# Two-photon (2E1) decay of the 2s level of a hydrogen-like ion

## 1. Premises

I derive the rate, spectrum and angular correlation of the decay $2s\to1s+2\gamma$. I set $\hbar=c=1$ and use Heaviside–Lorentz units, so that $e^2=4\pi\alpha$. The electron has mass $m$ and charge $-e$, and repeated Cartesian indices are summed. The results hold under three premises.

**(a) Ion.** A spinless, nonrelativistic electron moves around a fixed point nucleus of charge $Ze$, with $Z\alpha\ll1$:

$$H=\frac{\mathbf p^2}{2m}-\frac{Z\alpha}{r}.$$

The levels $2s$ and $2p$ are then degenerate, the length scale is $a=1/(mZ\alpha)$, and the transition energy is

$$\omega_0=E_{2s}-E_{1s}=\tfrac38\,m(Z\alpha)^2 .$$

**(b) Field.** I quantise the field in the Coulomb gauge in a volume $V$, with real transverse polarisation vectors $\boldsymbol\epsilon$. I make the electric-dipole approximation, which presumes $\omega_0a=3Z\alpha/8\ll1$, and take the vector potential at the nucleus:

$$\mathbf A=\sum_{\mathbf k,\sigma}\frac{\boldsymbol\epsilon_{\mathbf k\sigma}}{\sqrt{2\omega V}}\left(c_{\mathbf k\sigma}+c^\dagger_{\mathbf k\sigma}\right),\qquad W=\frac em\,\mathbf p\cdot\mathbf A+\frac{e^2}{2m}\mathbf A^2 .$$

Here $c^\dagger_{\mathbf k\sigma}$ creates a photon of frequency $\omega=|\mathbf k|$, and $W$ is the minimal coupling.

**(c) Perturbation theory.** The field starts in its vacuum. I keep the lowest non-vanishing order in $e$ and use Fermi's golden rule, which presumes a rate $\Gamma\ll\omega_0$.

The one-photon amplitude is proportional to $\langle1s|\mathbf p|2s\rangle$, which vanishes by parity. A transition to $2p$ would emit a photon of zero frequency, where the density of modes vanishes. The decay therefore starts with the two-photon amplitude, of order $e^2$.

## 2. The amplitude

The final state holds photons in two distinct modes, 1 and 2, with $\omega_1+\omega_2=\omega_0$. The $\mathbf A^2$ term can create both at once, but its matrix element contains $\langle1s|2s\rangle=0$. That leaves the $\mathbf p\cdot\mathbf A$ term in second order, with either photon emitted first.

I define the resolvent as $G(E)=(H-E)^{-1}$ and write

$$G_1=G(E_{2s}-\omega_1),\qquad G_2=G(E_{2s}-\omega_2).$$

For $0<\omega_1<\omega_0$ both arguments lie strictly between $E_{1s}$ and $E_{2s}$, outside the spectrum of $H$, so both operators exist. The energy denominators of second-order perturbation theory are $-G_1$ and $-G_2$, and the amplitude is

$$M=-\frac{e^2\,\epsilon_{1i}\,\epsilon_{2j}}{2Vm^2\sqrt{\omega_1\omega_2}}\,\langle1s|\,p_jG_1p_i+p_iG_2p_j\,|2s\rangle .$$

Both states and $H$ are invariant under rotations. The matrix element is thus an invariant tensor of rank two, equal to $\delta_{ij}/3$ times its trace:

$$M=-\frac{e^2\,\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_2}{6V\sqrt{\omega_1\omega_2}}\,U,\qquad U=\frac1{m^2}\langle1s|\,p_i(G_1+G_2)p_i\,|2s\rangle. \tag{1}$$

To pass from momenta to coordinates I use $p_i=im[H,r_i]$, which gives

$$p_i|2s\rangle=im(H-E_{2s})r_i|2s\rangle,\qquad \langle1s|p_i=-im\langle1s|r_i(H-E_{1s}).$$

Since $H-E_{1s}=G_1^{-1}+\omega_2$ and $H-E_{2s}=G_1^{-1}-\omega_1$,

$$(H-E_{1s})\,G_1\,(H-E_{2s})=H-E_{1s}-\omega_1-\omega_1\omega_2G_1 ,$$

and the same holds with 1 and 2 exchanged. When I add the two, the terms without a resolvent give

$$\langle1s|r_i(2H-E_{1s}-E_{2s})r_i|2s\rangle=\langle1s|\,[r_i,[H,r_i]]\,|2s\rangle=\frac3m\langle1s|2s\rangle=0 .$$

What remains is

$$U=-\omega_1\omega_2T,\qquad T=\langle1s|\,r_i(G_1+G_2)r_i\,|2s\rangle, \tag{2}$$

and the amplitude becomes

$$M=\frac{e^2\sqrt{\omega_1\omega_2}}{6V}\,(\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_2)\,T. \tag{3}$$

## 3. Rate and angular correlation

If each photon runs over all modes, every final state is counted twice, because the photons are identical. The golden rule therefore carries a factor $1/2$:

$$d\Gamma=\frac12\,2\pi\sum_{\sigma_1,\sigma_2}|M|^2\,\delta(\omega_0-\omega_1-\omega_2)\,\frac{V\,d^3k_1}{(2\pi)^3}\,\frac{V\,d^3k_2}{(2\pi)^3}.$$

For transverse polarisations $\sum_\sigma\epsilon_i\epsilon_j=\delta_{ij}-\hat k_i\hat k_j$. With $\theta$ the angle between the photon directions,

$$\sum_{\sigma_1,\sigma_2}(\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_2)^2=(\delta_{ij}-\hat k_{1i}\hat k_{1j})(\delta_{ij}-\hat k_{2i}\hat k_{2j})=1+\cos^2\theta .$$

I insert (3), write $d^3k=\omega^2d\omega\,d\Omega$, and remove the $\omega_2$ integral with the delta function:

$$\frac{d\Gamma}{d\omega_1\,d\Omega_1\,d\Omega_2}=\frac{\alpha^2}{144\pi^3}\,\omega_1^3\omega_2^3\,|T|^2\,(1+\cos^2\theta). \tag{4}$$

The angular factor is independent of how the energy is shared. The normalised distribution in $\cos\theta$ is $\tfrac38(1+\cos^2\theta)$, so parallel and antiparallel emission are each twice as probable per solid angle as emission at right angles.

The two angular integrals give $4\pi\cdot2\pi\cdot\tfrac83=64\pi^2/3$. The total rate is

$$\boxed{\Gamma=\frac{4\alpha^2}{27\pi}\int_0^{\omega_0}d\omega_1\,\omega_1^3\omega_2^3\,\Big|\langle1s|\,r_i\big[G(E_{2s}-\omega_1)+G(E_{2s}-\omega_2)\big]r_i\,|2s\rangle\Big|^2} \tag{5}$$

with $\omega_2=\omega_0-\omega_1$. Exchanging $\omega_1$ and $\omega_2$ leaves the integrand unchanged, so the spectrum is symmetric about $\omega_0/2$.

## 4. Scaling with Z

From here on I measure $r$ in units of $a$ and the electron's energy in units of $m(Z\alpha)^2$. The Hamiltonian becomes $h=-\tfrac12\nabla^2-1/r$, which is free of $Z$. With $y=\omega_1/\omega_0$, the argument of $G_1$ is $-\tfrac18-\tfrac38y=-\kappa^2/2$, where

$$\kappa=\tfrac12\sqrt{1+3y},\qquad \tfrac12<\kappa<1 .$$

I define the dimensionless functions

$$P(y)=\langle1s|\,r_i\,(h+\kappa^2/2)^{-1}\,r_i\,|2s\rangle,\qquad t(y)=P(y)+P(1-y).$$

Two lengths and one energy denominator give $T=t/[m^3(Z\alpha)^4]$, and the frequencies in (5) supply $\omega_0^7$. Since $\tfrac4{27}(\tfrac38)^7=3^4/2^{19}$,

$$\Gamma=\frac{3^4}{2^{19}\pi}\,m\alpha^2(Z\alpha)^6K,\qquad K=\int_0^1\phi(y)\,dy,\qquad \phi=y^3(1-y)^3\,t^2. \tag{6}$$

The number $K$ is the same for all $Z$, so the rate scales as $Z^6$.

## 5. The sum over intermediate states

The normalised reduced radial functions are

$$u_{1s}=2re^{-r},\qquad u_{2s}=\frac r{\sqrt2}\left(1-\frac r2\right)e^{-r/2}.$$

The vector $r_i|2s\rangle$ has angular momentum 1, and the angular integral is $\int\hat r_i\hat r_i\,d\Omega/4\pi=1$. Hence

$$P=\int_0^\infty r\,u_{1s}\,\chi\,dr,\qquad D\chi=r\,u_{2s},\qquad D=-\frac12\frac{d^2}{dr^2}+\frac1{r^2}-\frac1r+\frac{\kappa^2}2,$$

where $\chi$ is regular at the origin and decays at infinity.

I solve this equation in the Sturmian functions

$$S_n=x^2e^{-x/2}L_n^{(3)}(x),\qquad x=2\kappa r,\qquad n=0,1,2,\dots$$

They form a complete set because the Laguerre polynomials $L_n^{(3)}$ are complete for the weight $x^3e^{-x}$. Laguerre's differential equation and orthogonality relation give

$$DS_n=\frac{w_n-1}{r}\,S_n,\qquad \int_0^\infty S_nS_{n'}\,\frac{dr}r=N_n\delta_{nn'},$$

with $w_n=(n+2)\kappa$ and $N_n=(n+1)(n+2)(n+3)$.

I expand $\chi$ in the $S_n$, multiply its equation by one of them and integrate. The coefficient of $S_n$ is $B_n/[N_n(w_n-1)]$, so that

$$P=\sum_{n=0}^\infty P_n,\qquad P_n=\frac{A_nB_n}{N_n(w_n-1)}, \tag{7}$$

$$A_n=\int_0^\infty r\,u_{1s}S_n\,dr,\qquad B_n=\int_0^\infty r\,u_{2s}S_n\,dr .$$

Both overlaps follow from the Laplace transform $\int_0^\infty x^3e^{-sx}L_n^{(3)}dx=N_n(s-1)^n/s^{n+4}$, valid for $s>0$. Putting $s=(\lambda+\kappa)/2\kappa$ and then differentiating in $\lambda$, I get

$$I_n(\lambda)=\int_0^\infty re^{-\lambda r}S_n\,dr=4\kappa^2N_n\frac{(\lambda-\kappa)^n}{(\lambda+\kappa)^{n+4}},$$

$$J_n(\lambda)=\int_0^\infty r^2e^{-\lambda r}S_n\,dr=-I_n'(\lambda)=8\kappa^2N_n(2\lambda-w_n)\frac{(\lambda-\kappa)^{n-1}}{(\lambda+\kappa)^{n+5}}.$$

The radial functions give $A_n=2J_n(1)$ and $B_n=[J_n(\tfrac12)+\tfrac12J_n'(\tfrac12)]/\sqrt2$, that is,

$$A_n=16\kappa^2N_n(2-w_n)\frac{(1-\kappa)^{n-1}}{(1+\kappa)^{n+5}},\qquad B_n=4\sqrt2\,\kappa^2N_n\,b_n\frac{(\frac12-\kappa)^{n-2}}{(\frac12+\kappa)^{n+6}},$$

where

$$b_n=(2-w_n)(\tfrac14-\kappa^2)+(1-w_n)(w_n-\tfrac32).$$

Each $P_n$ is therefore a rational function of $n$ times $q^n$, with

$$q=\frac{(1-\kappa)(1-2\kappa)}{(1+\kappa)(1+2\kappa)},\qquad |q|=\frac{3-(2\kappa+1/\kappa)}{3+(2\kappa+1/\kappa)}.$$

Because $2\kappa+1/\kappa\ge2\sqrt2$, I have $|q|\le(3-2\sqrt2)^2$, which is 0.0294. The series (7) converges geometrically across the spectrum.

## 6. The ends of the spectrum

For $n=0$ and $n=1$ the negative powers in $A_n$ and $B_n$ cancel against factors of $2-w_n$ and $b_n$:

$$P_0=\frac{3\cdot2^9\sqrt2\,\kappa^4(\kappa-2)}{(2\kappa-1)(1+\kappa)^5(\frac12+\kappa)^6},\qquad P_1=\frac{3\cdot2^8\sqrt2\,\kappa^4(3\kappa-2)(6\kappa^2-19\kappa+4)}{(3\kappa-1)(1+\kappa)^6(\frac12+\kappa)^7}.$$

The pole of $P_0$ at $\kappa=\tfrac12$, or $y=0$, belongs to the $2p$ level, which is degenerate with $2s$. Since $y=(2\kappa-1)(2\kappa+1)/3$, the product $Q=yP$ is finite on the closed interval $0\le y\le1$:

$$Q(y)=\frac{2^{10}\sqrt2\,\kappa^4(\kappa-2)}{(1+\kappa)^5(\frac12+\kappa)^5}+y\sum_{n=1}^\infty P_n .$$

In terms of $Q$ the spectral function is

$$\phi(y)=y(1-y)\big[(1-y)\,Q(y)+y\,Q(1-y)\big]^2. \tag{8}$$

With $Q(0)=-2^{10}\sqrt2/3^4$, I find $\phi\to2^{21}y/3^8$ as $y\to0$. The $2p$ pole thus turns the factor $y^3$ into a linear onset. By symmetry the spectrum also vanishes linearly at $y=1$, and $K$ is finite.

## 7. The rate coefficient

I keep the terms through $n=12$ and integrate (8) numerically, which gives $K$ = 26.805. Stopping at $n=8$ changes this by less than one part in a million.

The integration of (8) gives $K$ as the area under the spectral function $\phi(y)$, which I plot against the energy share $y$; the curve is the same for all $Z$. It rises linearly from zero at both ends, because of the $2p$ pole, and is symmetric about a broad maximum of height 34.7 at $y=\tfrac12$, where the two photons share the energy equally.

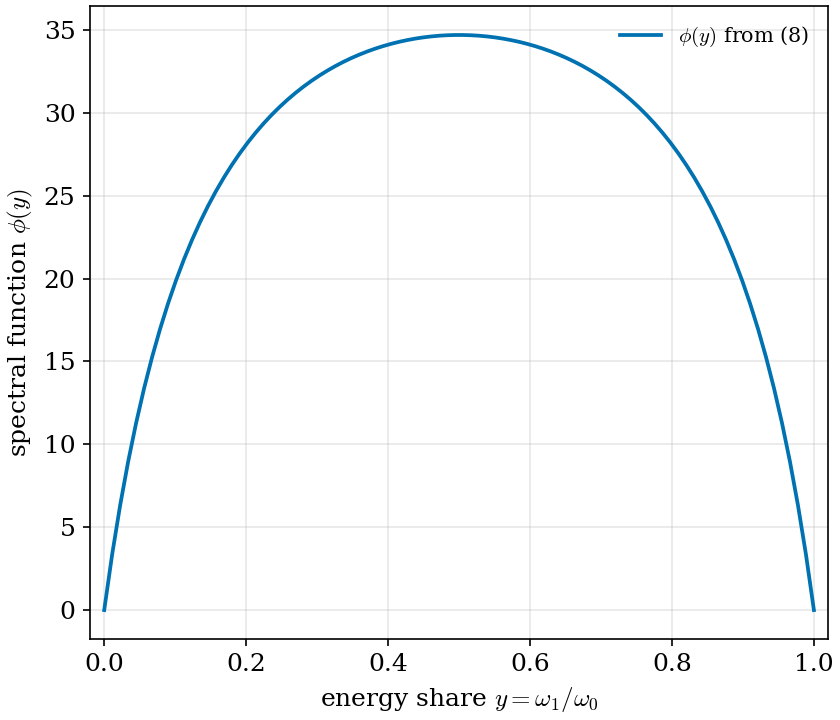

To check (2), I evaluate $U$ from (1) by the same expansion. The functions $ru$ are replaced by $r\,d(u/r)/dr$, so $A_n$ becomes $-2I_n(1)$ and $B_n$ becomes $[\tfrac14J_n(\tfrac12)-I_n(\tfrac12)]/\sqrt2$. At $y=\tfrac14$ this gives $mU$ = 1.79258, and the coordinate form gives $-(\tfrac38)^2y(1-y)\,t$ = 1.79258.

Restoring $\hbar$ and $c$ in (6), I obtain

$$\Gamma=\Gamma_1Z^6,\qquad \Gamma_1=\frac{3^4K}{2^{19}\pi}\,\alpha^8\,\frac{mc^2}{\hbar},$$

with $\Gamma_1$ = **8.229 s⁻¹**.

## 8. Illustration: the 2s level of Li²⁺

I apply premises (a)–(c) with $Z$ = 3. The two photons share $\hbar\omega_0$ = 91.8 eV. At the centre of the spectrum each carries 45.9 eV, which corresponds to a wavelength of 27.0 nm.

The table lists $d\Gamma/dy=\Gamma\phi/K$ for the lower half of the spectrum; the upper half is its mirror image. The integral of $d\Gamma/dy$ over $0<y<1$ is the decay rate, and the number of photons emitted per unit time and unit $y$ is twice the tabulated value.

| $y$ | $\hbar\omega_1$ (eV) | $t(y)$ | $\phi(y)$ | $d\Gamma/dy$ (s⁻¹) |
|---|---|---|---|---|
| 1/16 | 5.74 | −268 | 14.5 | 3235 |
| 1/8 | 11.5 | −131 | 22.5 | 5026 |
| 1/4 | 23.0 | −68.0 | 30.5 | 6819 |
| 3/8 | 34.4 | −51.2 | 33.8 | 7557 |
| 1/2 | 45.9 | −47.1 | 34.7 | 7765 |

Integrating (8) from $y=\tfrac14$ to $\tfrac34$, I find that in a fraction 0.623 of the decays both photons lie between 23.0 eV and 68.9 eV.

The three parameters that the premises require to be small are $Z\alpha$ = 0.0219, $\omega_0a/c$ = 0.00821 and $\Gamma/\omega_0$ = 4.30 × 10⁻¹⁴. Under these premises the $2s$ level of Li²⁺ decays at the rate $\Gamma$ = **5999 s⁻¹**, and its lifetime is $1/\Gamma$ = **0.1667 ms**.